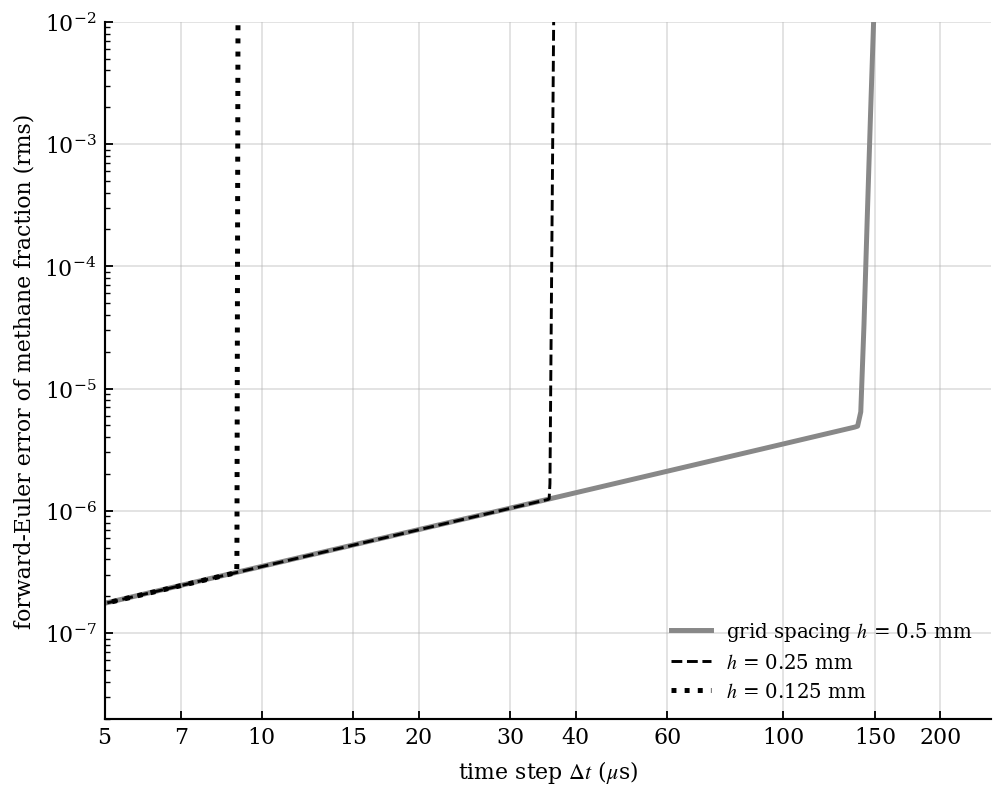

**Exercise.** A sealed tube, 1 cm long, holds methane, hydrogen and nitrogen at 1200 K. Methane starts uniform; hydrogen starts with a small step. The two independent mole fractions obey $\partial_t x=D\,\partial_z^2x$, with a constant $2\times2$ matrix $D$ modelled from rough pair diffusivities. Its determinant is 27.5 cm⁴/s², and both eigenvalues are positive. The figure shows the time-stepping error after 10 ms for forward Euler with central differences.

Estimate how long the most persistent composition pattern in the tube takes to decay by a factor $e$.

**Solution.** Each eigenvector of $D$ diffuses independently, with its eigenvalue $\lambda$ as diffusivity. The steep walls reveal the larger one.

On a grid of spacing $h$, the fastest-decaying pattern alternates in sign from point to point. One Euler step multiplies it by

$$1-\frac{4\lambda\Delta t}{h^2}.$$

Growth begins when this factor passes $-1$, first for the larger eigenvalue:

$$\lambda_{\text{fast}}=\frac{h^2}{2\Delta t_{\text{wall}}}.$$

Read the foot of the dashed wall, at about 36 µs. With $h=0.025$ cm,

$$\lambda_{\text{fast}}\approx\frac{6.25\times10^{-4}}{2(36\times10^{-6})}\approx8.7\ \text{cm}^2/\text{s}.$$

The dotted wall provides an independent check with its own $h$. The grey wall is less sharp: fewer steps fit into 10 ms, so the instability has fewer chances to multiply.

The determinant is the product of the eigenvalues, hence

$$\lambda_{\text{slow}}\approx\frac{27.5}{8.7}\approx3.2\ \text{cm}^2/\text{s}.$$

With sealed ends, the longest-lived pattern is $\cos(\pi z/L)$, where $L$ is the tube length. Its decay time is

$$\tau=\frac{L^2}{\pi^2\lambda_{\text{slow}}}\approx\frac{1}{9.87\times3.2}\ \text{s}\approx32\ \text{ms}.$$

Misreading the dashed wall by 1 µs shifts this by about 1 ms.

The run ends well before $\tau$, yet its walls contain the missing information. The fast eigenvalue acting across one grid cell limits the time step; the slow one acting across the whole tube sets the wait for uniformity. On the dashed grid, that wait costs at least about 900 steps.